How does the Q of a stressed aluminium string respond when one thing is changed?

Question

I am modelling a uniform aluminium string of rectangular cross-section, clamped to a chip at both ends. At 293 K it has length L = 100 μm, thickness h = 100 nm and tensile stress s = 100 MPa, and it vibrates in the thickness direction. For the loss in the material I assume an intrinsic quality factor Q_int = 1000. What happens to the Q of the fundamental mode if I make one of these changes and leave the rest alone?

(a) Double the stress.
(b) Double the length.
(c) Halve the thickness.
(d) Use the fifth mode instead.
(e) Warm or cool the chip by 20 K.
(f) Double the width, or the density.
(g) Replace the clamps by hinges.

I would like to see the sign and rough size of each effect before calculating it. And how can stress change Q at all, if it leaves the loss in the material as it is?

Answer

The string stores energy in two ways, by bending and by stretching against its static stress. At small amplitude the first store is lossy and the second is not. Q therefore exceeds Q_int by the ratio of total energy to bending energy, which is called dissipation dilution. Each of your changes can be judged by asking what it does to the bending share.

1. Premises

Take an Euler–Bernoulli beam of width w, area A = wh, second moment I = wh³/12, Young's modulus E and density ρ, linearly elastic at every stress considered. The clamps fix displacement and slope and absorb no energy, and there is no gas damping. An oscillating strain, with time dependence e^(iωt), sees the modulus E(1 + iφ), where φ = 1/Q_int ≪ 1. Unless stated otherwise, φ is independent of frequency, stress, temperature and size. Define Q as 2π times the stored energy divided by the energy lost per cycle.

At the turning point of the motion, a deflection U(X) along the string stores the tension and bending energies

W_t = (sA/2) ∫ U′² dX,  W_b = (EI/2) ∫ U″² dX.

The bending strain is of first order in the amplitude and loses 2πφW_b per cycle. The stretching strain U′²/2 is of second order. Multiplied by the static stress it gives W_t, but its loss goes with its square, is of fourth order, and drops out of Q as the amplitude tends to zero. Hence

p ≡ Q_int/Q = W_b/(W_t + W_b).  (1)

2. The bending share of a clamped string

With x = X/L and u(x) the mode shape, the equation of motion EI U⁗ − sA U″ = ρAω²U becomes

b²u⁗ − u″ = Ω²u,  b = (h/L)√(E/(12s)),  Ω = ωL√(ρ/s).  (2)

Apart from a common factor, W_t = ∫u′² dx and W_b = b²∫u″² dx. Take b ≪ 1 and a mode number n low enough that nπb ≪ 1.

Equation (2) is solved by sines of wavenumber k and exponentials of decay constant q, with

Ω² = k²(1 + b²k²),  q² = k² + 1/b².  (3)

Near x = 0, dropping the exponential from the far clamp, which is of order e^(−1/b) there,

u = sin(kx − δ) + sin δ · e^(−qx).

This vanishes at the clamp, and its slope vanishes there if tan δ = k/q, so δ = kb + O(k³b³). The other clamp supplies the same phase, giving k = nπ + 2δ, or

k ≈ nπ/(1 − 2b).  (4)

The sine is that of a string shortened by bL at each end. In a zone of that length the string turns from zero slope to the slope of the sine.

Now count energies to leading order. The tension energy is k²/2. The curvature in a clamp zone is (k/b)e^(−x/b), which gives a bending energy k²b/2 per clamp, so the two clamps have the share 2b. The sine has curvature amplitude k² and bending energy b²k⁴/2, so its share is (nπb)².

To collect all terms of order b², use Rayleigh's principle. The quotient Ω² = (∫u′² dx + b²∫u″² dx)/∫u² dx is stationary in u, so it can be differentiated with respect to b at fixed u. Comparison with (1) gives p = b d(ln Ω)/db. From (3) and (4),

ln Ω = ln(nπ) + 2b + 2b² + (nπb)²/2,  (5)

with remainders of order n²b³ and n⁴b⁴. Therefore

Q/Q_int = 1/[2b(1 + 2b) + (nπb)²].  (6)

The first term is clamp bending and the second is distributed bending. The factor 1 + 2b is the expansion of 1/(1 − 2b) and comes from the shortened length. Replacing it by 1 gives the short form

Q/Q_int ≈ 1/[2b + (nπb)²],

which lies above (6) by the relative amount 4b²/[2b + (nπb)²], less than 2b. I use (6) below.

3. The response rule

Stress, length, thickness and modulus enter (6) through b. Let η be the part of p carried by the terms quadratic in b:

η = (4 + n²π²)b/[2 + (4 + n²π²)b],  0 < η < 1.

If a change multiplies b by r, the linear term is multiplied by r and the quadratic terms by r². At fixed n and Q_int,

Q_new/Q = 1/[r(1 − η + ηr)].  (7)

The bracket 1 − η + ηr lies between 1 and r, so the ratio lies between 1/r and 1/r². Whatever lowers b raises Q. For small η the first guess is 1/r, and it understates the effect in either direction. For small changes, (7) says that Q varies as

(L/h)^(1 + η) · (s/E)^((1 + η)/2).  (8)

4. Your starting point

The compiled room-temperature elastic constants of aluminium, listed by Blaschke, are C11 = 106.75 GPa, C12 = 60.41 GPa and C44 = 28.34 GPa. I model the metal as isotropic, with bulk modulus K = (C11 + 2C12)/3 and a shear modulus G equal to the mean of the Voigt value (C11 − C12 + 3C44)/5 and the Reuss value 5(C11 − C12)C44/[4C44 + 3(C11 − C12)]. Then

E = 9G/(3 + G/K) = 70.4 GPa,  b = 0.00766.

Each clamp zone is bL = 766 nm long. For n = 1 the clamp term in (6) is 0.0155 and the distributed term is 5.79 × 10⁻⁴, so the clamps account for 96.4 % of the loss. The dilution factor is Q/Q_int = 62.0, against 62.9 from the short form, and η = 0.0504.

With your assumed Q_int the model has Q = 6.20 × 10⁴. The ratios below do not depend on the value of Q_int.

5. The changes

(a) Double the stress

Reasoning: at fixed amplitude W_t doubles. The clamp zones shrink by √2, and squeezing the same turn of slope into a shorter zone raises their bending energy by √2. Q should rise by 2/√2 = √2, and by a little more according to (7).

Calculation: r = 1/√2 gives Q_new/Q = 1.44.

The frequency, from (2) and (5), rises by the factor 1.41. The amplitude ring-down time τ = 2Q/ω thus grows by just 2.0 %. To leading order, with Q = Q_int/(2b) and Ω = nπ,

τ = Q_int L² √(12ρ/E)/(nπh),

which does not contain s. The extra stress fits more cycles into nearly the same decay time.

(b) Double the length

Reasoning: the zone length bL = h√(E/(12s)) does not depend on L. The same two zones now belong to a string twice as long, so their share halves and Q should slightly more than double.

Calculation: r = 1/2 gives Q_new/Q = 2.05. The frequency is multiplied by 0.496.

(c) Halve the thickness

Reasoning: the zones become half as long on a string of unchanged length. Again r = 1/2, and Q should slightly more than double.

Calculation: Q_new/Q = 2.05, as in (b), but the frequency is now multiplied by 0.992.

This gain rests on the premise that Q_int is independent of h. Suppose instead that all the loss sits in two skins of fixed thickness t ≪ h on the top and bottom faces, with the same E as the interior. Bending strain is proportional to the distance from the midplane, so the skins hold the fraction 1 − (1 − 2t/h)³ ≈ 6t/h of W_b, and Q_int is proportional to h. Halving h then halves Q_int, which should cancel most of the gain. Multiplying (7) by 1/2 gives

Q_new/Q = 1/(1 − η/2) = 1.03.

The response to thickness therefore distinguishes the two loss models, while the response to length is the same in both.

(d) Use the fifth mode

Reasoning: clamp energy and tension energy both grow as k², so the clamp share does not depend on n. Distributed bending grows as k⁴, so Q must fall. The two terms of (6) are equal at

n* = √(2b(1 + 2b))/(πb) = 5.18.

The fifth mode is close to this crossover and should have about half the Q of the first.

Calculation: 5πb = 0.120, and (6) gives Q/Q_int = 33.3, which is 0.537 times the value for the fundamental. For this mode η = 0.490, so by (7) it responds more strongly than the fundamental to any change of b.

(e) Warm or cool the chip

Take the compiled linear expansion coefficient of aluminium, α = 23.1 ppm/K (Kaye and Laby, at 293 K), and an assumed α_c = 3 ppm/K for a model chip that sets the distance between the clamps. Hold E, α, α_c and h/L constant over the interval. A temperature change ΔT then changes the elastic strain of the string by −(α − α_c)ΔT, so

s_new = s − E(α − α_c)ΔT.

Reasoning: on warming, the metal expands more than the chip, the string slackens and Q falls. Cooling does the opposite. The effect is large compared with the thermal strain because that strain competes with a static strain s/E of just 0.00142. From (8),

d(ln Q)/dT = −(1 + η)E(α − α_c)/(2s),

a fall of 0.74 % per kelvin in this model.

Calculation: warming by 20 K leaves s = 71.7 MPa, and r = √(s/s_new) gives Q_new/Q = 0.839. Cooling by 20 K raises the stress to 128 MPa and gives Q_new/Q = 1.14. Both effects arise with the material loss φ held fixed.

(f) Double the width or the density

Reasoning: W_t and W_b are both proportional to w, and neither contains ρ. Q should stay the same.

Calculation: neither quantity appears in b, so r = 1 and Q_new/Q = 1. Doubling ρ lowers the frequency by √2 and lengthens τ by √2. Doubling w changes neither.

(g) Replace the clamps by hinges

Take lossless hinges that carry the tension and impose u = u″ = 0.

Reasoning: the string no longer has to leave its supports with zero slope, so the clamp zones disappear, and the clamp term with them. The fundamental should gain roughly 2b/(πb)² = 26.5. The fifth mode, with about half its loss at the clamps, should gain about a factor of 2.

Calculation: u = sin(nπx) solves (2) with these end conditions, and (1) gives

Q/Q_int = 1 + 1/(nπb)².

Relative to the clamped string, Q rises by the factor 27.9 for n = 1 and 2.10 for n = 5. For the fundamental this is the largest gain on your list.

The dilution factor Q/Q_int is plotted against stress for the first and fifth modes, with clamps according to (6) and with hinges, at fixed L = 100 μm and h = 100 nm. The clamped fundamental stays just below the clamp limit 1/(2b) and so grows roughly as √s, while both hinged modes grow almost in proportion to s. The clamped fifth mode, which loses energy through both clamp and distributed bending, lies lowest and has a slope between these two.

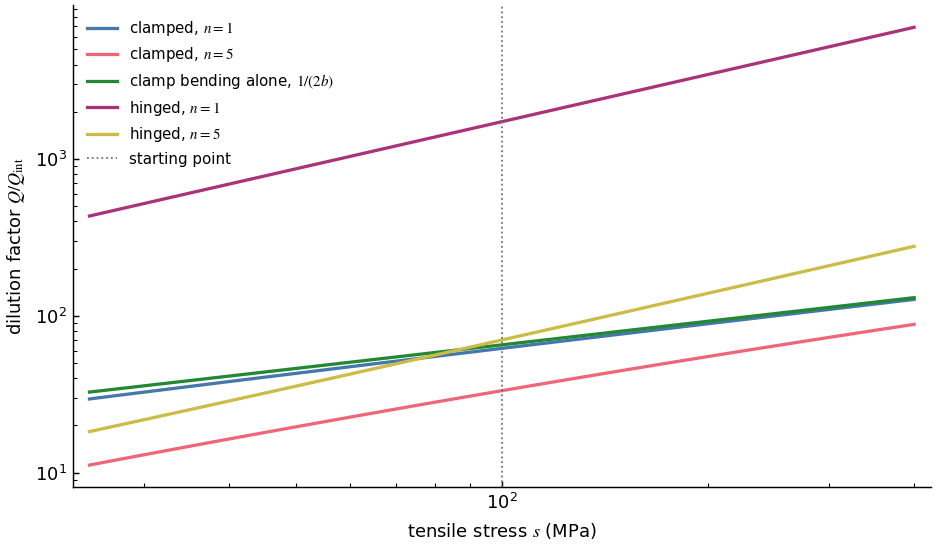

6. Check without expanding in b

For odd n the mode is symmetric about the midpoint. With z = x − 1/2, the solution of (2) that keeps both exponentials and vanishes at the ends is

u = cos(kz) − cos(k/2) cosh(qz)/cosh(q/2).

Zero slope at the ends requires k = nπ + 2 arctan[k/(q tanh(q/2))], with q from (3). Solving for k numerically and integrating the two energies in (1) gives Q/Q_int = 62.0 for n = 1 and 33.4 for n = 5 at your starting point. For the changes that act through b, at fixed Q_int, the ratios Q_new/Q are:

Change | guess 1/r | n = 1, rule (7) | n = 1, numerical | n = 5, rule (7) | n = 5, numerical
Stress doubled | 1.414 | 1.435 | 1.436 | 1.651 | 1.646
Length doubled or thickness halved | 2.000 | 2.052 | 2.052 | 2.649 | 2.638
Warmed by 20 K | 0.847 | 0.839 | 0.839 | 0.778 | 0.780
Cooled by 20 K | 1.133 | 1.139 | 1.139 | 1.202 | 1.200

Rule (7) differs from the numerical ratios by at most 0.032 % for the fundamental and 0.39 % for the fifth mode. In every row the guess 1/r has the right sign, the fundamental responds a little more strongly than the guess, and the fifth mode more strongly still.